# Tien–Gordon sidebands: limits and scaling

**Lecturer:** Take an isolated level of energy $E_0+A\cos\omega t$, with $A,\omega>0$. The constant $E_0$ contributes an overall phase, and $A$, $\omega$, $\hbar$ form one independent dimensionless group, $\alpha=A/\hbar\omega$. Integrating the Schrödinger equation and using the Jacobi–Anger expansion in Bessel functions gives

$$\psi=e^{-iE_0t/\hbar}u(t),\qquad u=e^{-i\alpha\sin\omega t}=\sum_{n=-\infty}^{\infty}J_n(\alpha)e^{-in\omega t}.$$

Since $u$ is periodic, the quasienergy stays $E_0$, modulo $\hbar\omega$.

**Student:** Then what has the drive changed?

**Lecturer:** The spectrum. Component $n$ lies at $E_0+n\hbar\omega$ with weight $w_n=J_n^2(\alpha)=w_{-n}$. Average over a period, using $\sin(\theta+s)-\sin\theta=2\sin(s/2)\cos(\theta+s/2)$:

$$C(s)=\overline{u(t+s/\omega)\,u^*(t)}=\sum_nw_ne^{-ins}=J_0\!\left(2\alpha\sin\frac s2\right).$$

Insert $J_0(z)=1-(z/2)^2+(z/2)^4/4-\dots$ and compare powers of $s$:

$$\sum_nw_n=1,\qquad\sum_nn^2w_n=\frac{\alpha^2}{2},\qquad\sum_nn^4w_n=\frac{3\alpha^4}{8}+\frac{\alpha^2}{2}.$$

## Weak or fast drive

**Student:** That makes the rms energy spread $A/\sqrt2$ at every frequency. But fast driving sends $\alpha$ to zero, so the sidebands should vanish.

**Lecturer:** Their weights do. Squaring the Bessel series gives, up to terms of order $\alpha^6$,

$$w_0=1-\frac{\alpha^2}{2}+\frac{3}{2}\left(\frac{\alpha}{2}\right)^4,\qquad w_1=\frac{\alpha^2}{4}-\left(\frac{\alpha}{2}\right)^4,\qquad w_2=\frac{1}{4}\left(\frac{\alpha}{2}\right)^4.$$

The first pair recedes as it fades, so it retains the variance $2(\alpha^2/4)(\hbar\omega)^2=A^2/2$.

## Strong or slow drive

**Student:** For large $\alpha$ I expect the classical distribution of time spent at each energy shift $\varepsilon$, namely $1/\pi\sqrt{A^2-\varepsilon^2}$.

**Lecturer:** Test that on the Fourier coefficient

$$J_n(\alpha)=\frac1{2\pi}\int_{-\pi}^{\pi}e^{i(n\theta-\alpha\sin\theta)}\,d\theta.$$

The phase is stationary at $\alpha\cos\theta=n$, the two instants when the level crosses the sideband energy. Adding both contributions, at fixed $|n|/\alpha<1$,

$$w_n\simeq\frac{1+\sin2\Phi}{\pi\sqrt{\alpha^2-n^2}},\qquad\Phi=\sqrt{\alpha^2-n^2}-n\arccos\frac n\alpha.$$

That is your distribution times an interference factor.

**Student:** Whose contrast never fades. So where is the classical limit?

**Lecturer:** In smooth averages. Hold $x=\alpha s$ fixed. Then $2\alpha\sin(s/2)=x-x^3/(4!\,\alpha^2)+\dots$, and $J_0'=-J_1$ gives

$$C=J_0(x)+\frac{x^3J_1(x)}{4!\,\alpha^2}+O(\alpha^{-4}).$$

The first term is the Fourier transform of your distribution in $\varepsilon/A$. Likewise, the fourth energy moment is the classical value $(3/8)A^4$ times $1+4/(3\alpha^2)$.

**Student:** My distribution diverges at $\varepsilon=A$, though no weight can exceed one.

**Lecturer:** There the stationary points merge. Expanding the phase as $(n-\alpha)\theta+\alpha\theta^3/6$ gives an Airy function:

$$w_n\simeq(2/\alpha)^{2/3}\,\mathrm{Ai}^2\!\left[(2/\alpha)^{1/3}(n-\alpha)\right].$$

The edge is rounded over an energy $\hbar\omega(\alpha/2)^{1/3}$, a fraction $(2\alpha^2)^{-1/3}$ of $A$.

**Student:** And where does weak become strong?

**Lecturer:** At $\alpha$ of order one. The two terms of the fourth moment are equal at $\alpha=2/\sqrt3$. Each first sideband catches up with the central line at $\alpha$ = 1.43, and the central line first vanishes at $\alpha$ = 2.40.

How does the weight pass from the central line to the sidebands? The plot shows the exact $w_0$, $w_1$ and $w_2$ against $\alpha$, their only parameter: under weak drive the central line feeds mainly the first pair, and the second pair rises later. Beyond the marked crossover at $\alpha$ = 1.43 the central line no longer dominates, and each weight oscillates, dropping to zero where the contributions of the two crossings cancel.

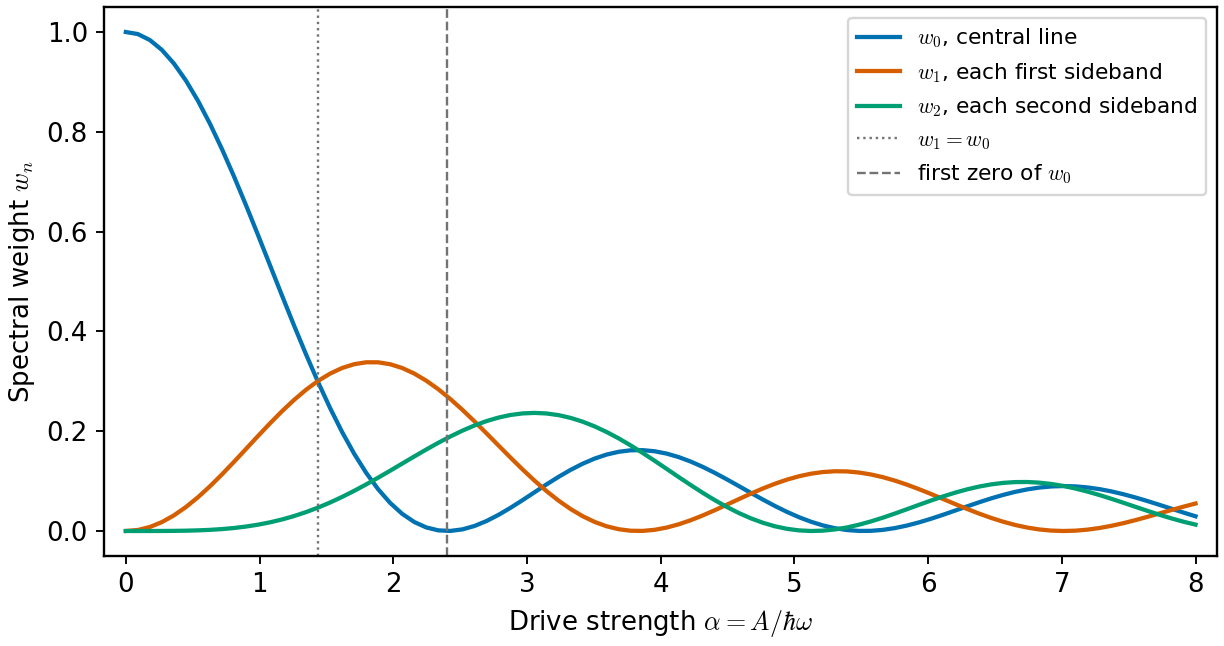

## Finite linewidth

**Student:** A decaying level brings another scale, which your single group misses.

**Lecturer:** Let the amplitude decay as $e^{-\Gamma t/\hbar}$. Each line becomes a Lorentzian of half-width $\Gamma$, and the second group is $\gamma=\Gamma/\hbar\omega$. The spectral height at $E_0$, relative to the undriven level, is

$$P=\sum_n\frac{w_n\gamma^2}{\gamma^2+n^2}=\int_0^\infty e^{-y}\,C(y/\gamma)\,dy.$$

For small $\gamma$, expanding the sum gives the central weight plus its neighbours' tails:

$$P=w_0+2\gamma^2\sum_{n\ge1}\frac{w_n}{n^2}+O(\gamma^4).$$

For large $\gamma$ at fixed $a=A/\Gamma$, insert the expansion of $C$ with $x=ay$ and integrate:

$$P=\frac1{\sqrt{1+a^2}}+\frac{a^2(4-a^2)}{8\gamma^2(1+a^2)^{7/2}}+O(\gamma^{-4}).$$

The leading term is classical even for small $\alpha$, and $A/\Gamma$ now measures the drive. Discrete lines come from the revival of $C$ after each period, which decay multiplies by $e^{-2\pi\gamma}$. We therefore place this crossover at $\gamma=1/2\pi$.

## The junction

**Student:** A junction has a continuum of levels. Why should one level describe it?

**Lecturer:** Let a voltage $V+V_1\cos\omega t$ shift all levels of one electrode uniformly. They then share one factor $u$, with $A=qV_1$ and $q$ the elementary charge. Assume equilibrium occupations and lowest order in tunnelling. Cross terms between sidebands average to zero, so the golden rule turns the static quasiparticle current $I_0$ into the mean current

$$\bar I(V)=\sum_nw_n\,I_0(V+n\hbar\omega/q).$$

For an Nb–AlOx–Nb junction at $\omega/2\pi$ = 230 GHz, the spacing $\hbar\omega/q$ is 0.951 mV. Three drive amplitudes give:

| $V_1$ (mV) | $\alpha$ | $w_0$ | $w_1$ | $w_2$ |
|---|---|---|---|---|
| 0.2 | 0.210 | 0.978 | 0.0109 | 3.03 × 10⁻⁵ |
| 1 | 1.05 | 0.551 | 0.208 | 0.0158 |
| 5 | 5.26 | 0.00825 | 0.119 | 0.00164 |

For $w_1$, the weak-drive series gives 0.0109 in the first row, and stationary phase gives 0.121 in the last. The crossover $w_1=w_0$ lies at $V_1$ = 1.36 mV, and $w_0$ first vanishes at 2.29 mV.

**Student:** How do those weights appear in the current?

**Lecturer:** Model $I_0$ with a jump at an assumed gap voltage of 2.8 mV. The model's current then has copies of that jump at 1.85 mV and 0.898 mV, scaled by $w_1$ and $w_2$.

Finally, a model level with an assumed half-width of 0.01 meV has $\gamma$ = 0.0105, on the resolved side of the crossover. Reaching $\gamma=1/2\pi$ requires broadening it to 0.151 meV or slowing the drive to 15.2 GHz.